**Lecturer:** Take a model gate-oxide defect in a small transistor, with states 1, M and 2. While the gate is high, it goes from 1 to M at rate $a$ and from M to 2 at rate $c$, with no other transitions. In each low phase M empties completely into 1, while states 1 and 2 stay as they are. The drain current steps on arrival in 2. The pulse train has frequency $f=$ 1 MHz and duty factor $D=$ 10 percent.

These readings are made for the exercise and rounded as data are:

| Reading | Value | Relative standard error |
|---|---|---|
| mean capture time at constant high gate, $\tau_{dc}$ | 0.75 ms | 3 percent |
| mean capture time under pulses, $\tau_{ac}$ | 11 s | 5 percent |
| duty factor, $D$ | 10 percent | 1 percent |

Both times start in state 1 as the gate goes high, and $\tau_{ac}$ is counted in whole periods. The errors are independent, and $f$ is taken as free of error. Find $a$ and $c$.

**Student:** Why two rates? Let one rate $k=1/\tau_{dc}$ act while the gate is high. Pulsing then stretches the capture time by $1/D$.

**Lecturer:** Test that. A two-state trap is captured in one period with probability $1-e^{-kD/f}$, so its mean capture time is
$$\frac{1}{f\left(1-e^{-kD/f}\right)}\;\to\;\frac{1}{kD}\qquad (f\to\infty).$$
The limit contains no frequency. With your $k$, the full expression gives 7.50 ms at this frequency. The reading is 1470 times longer.

**Student:** Fine, one rate fails. But why should a stop in M cost so much?

**Lecturer:** Because each low phase erases the progress. Let $t=D/f$ be the length of a high phase. The defect must enter M at some time $u$ and reach 2 in the remaining $t-u$:
$$P(t)=\int_0^t a e^{-au}\left[1-e^{-c(t-u)}\right]du = 1-\frac{c\,e^{-at}-a\,e^{-ct}}{c-a}\qquad(a\neq c).$$
Expanding for small $t$,
$$P(t)=\frac{ac\,t^2}{2}\left[1-\frac{(a+c)t}{3}+\dots\right].$$
Every period starts afresh from 1, so the mean number of periods is $1/P$. To leading order,
$$\tau_{ac}=\frac{1}{fP}=\frac{2f}{ac\,D^2}.$$
At fixed $D$, this time grows in proportion to $f$.

**Student:** That gives me a product. I still can't separate the rates.

**Lecturer:** Use the constant-gate reading. The two waits add, so $\tau_{dc}=1/a+1/c$. Define
$$p=ac=\frac{2f}{D^2\tau_{ac}},\qquad s=a+c=p\,\tau_{dc}.$$
The rates are the roots of $k^2-sk+p=0$:
$$k_{1,2}=\frac{s\pm\sqrt{s^2-4p}}{2}.$$
They are real and distinct if $p\,\tau_{dc}^2>4$. Here $p\,\tau_{dc}^2$ is 10.2, so the data pass. The roots are $k_1=$ 1.21 × 10⁴ s⁻¹ and $k_2=$ 1500 s⁻¹.

**Student:** You dropped the bracket in $P$ before you knew the rates. That's circular.

**Lecturer:** So check it afterwards. With these roots, $(a+c)t/3$ is 0.045 percent, below the 5 percent error of $\tau_{ac}$. The full $P$ returns $\tau_{ac}=$ 11.01 s.

The plot below shows the mean capture time against pulse frequency at a fixed duty factor of 10 percent, with the two rates held at these roots and your single rate at $1/\tau_{dc}$. At high frequency the full two-step result merges with the leading-order line and keeps rising, while the one-rate curve levels off far below the reading. At low frequency the leading-order line falls below the full result, so there the bracket can't be dropped.

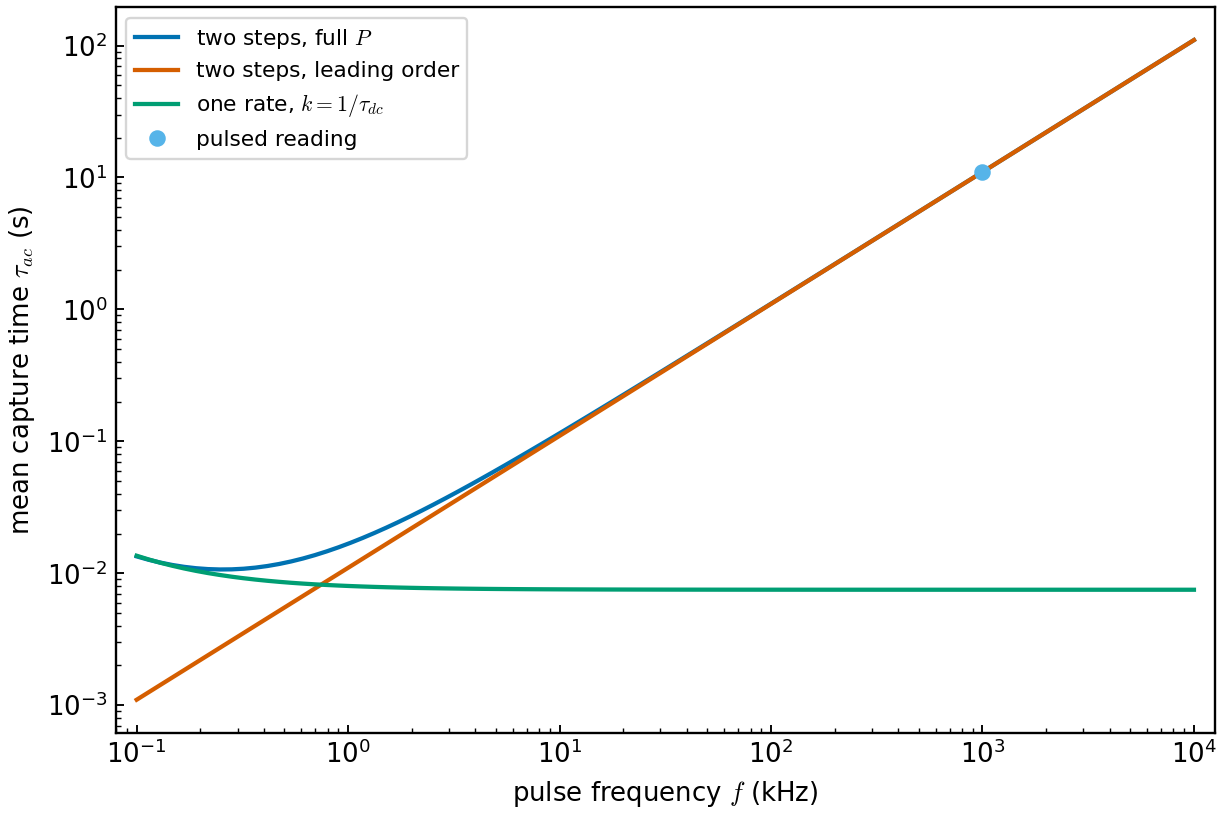

**Student:** Then each rate is good to about 5 percent, like the pulsed reading?

**Lecturer:** Derive it. Write $\delta x$ for a small relative change of $x$. From the product and the sum of waits,
$$\delta k_1+\delta k_2=\delta p,\qquad k_2\,\delta k_1+k_1\,\delta k_2=-(k_1+k_2)\,\delta\tau_{dc}.$$
Solving the pair gives
$$\delta k_1=\frac{k_1\,\delta p+(k_1+k_2)\,\delta\tau_{dc}}{k_1-k_2},\qquad
\delta k_2=-\frac{k_2\,\delta p+(k_1+k_2)\,\delta\tau_{dc}}{k_1-k_2},$$
with $\delta p=-\delta\tau_{ac}-2\,\delta D$. The duty factor counts twice because it enters squared. For independent errors with relative standard deviations $\sigma$,
$$\sigma_p^2=\sigma_{ac}^2+4\sigma_D^2,\qquad
\sigma_{1,2}=\frac{\sqrt{k_{1,2}^2\,\sigma_p^2+(k_1+k_2)^2\sigma_{dc}^2}}{k_1-k_2}.$$
This yields 7.2 percent for $k_1$ and 3.9 percent for $k_2$. The faster rate is the less certain one, since $k_1>k_2$ multiplies $\sigma_p$.

**Student:** And if the two rates were nearly equal?

**Lecturer:** The denominator would shrink and this linear estimate would diverge. The data would still fix the product, but they would separate the rates poorly.

**Student:** At least here I can report $a=k_1$ and $c=k_2$.

**Lecturer:** Exchange $a$ and $c$ in $P(t)$.

**Student:** It doesn't change. Neither does $1/a+1/c$.

**Lecturer:** So these readings cannot tell which step is the fast one. Another frequency or duty factor won't help while M empties completely in each low phase, because the capture statistics still depend on $P$ alone. What did you infer?

**Student:** An unordered pair: one rate is 1.21 × 10⁴ ± 880 s⁻¹, the other 1500 ± 59 s⁻¹.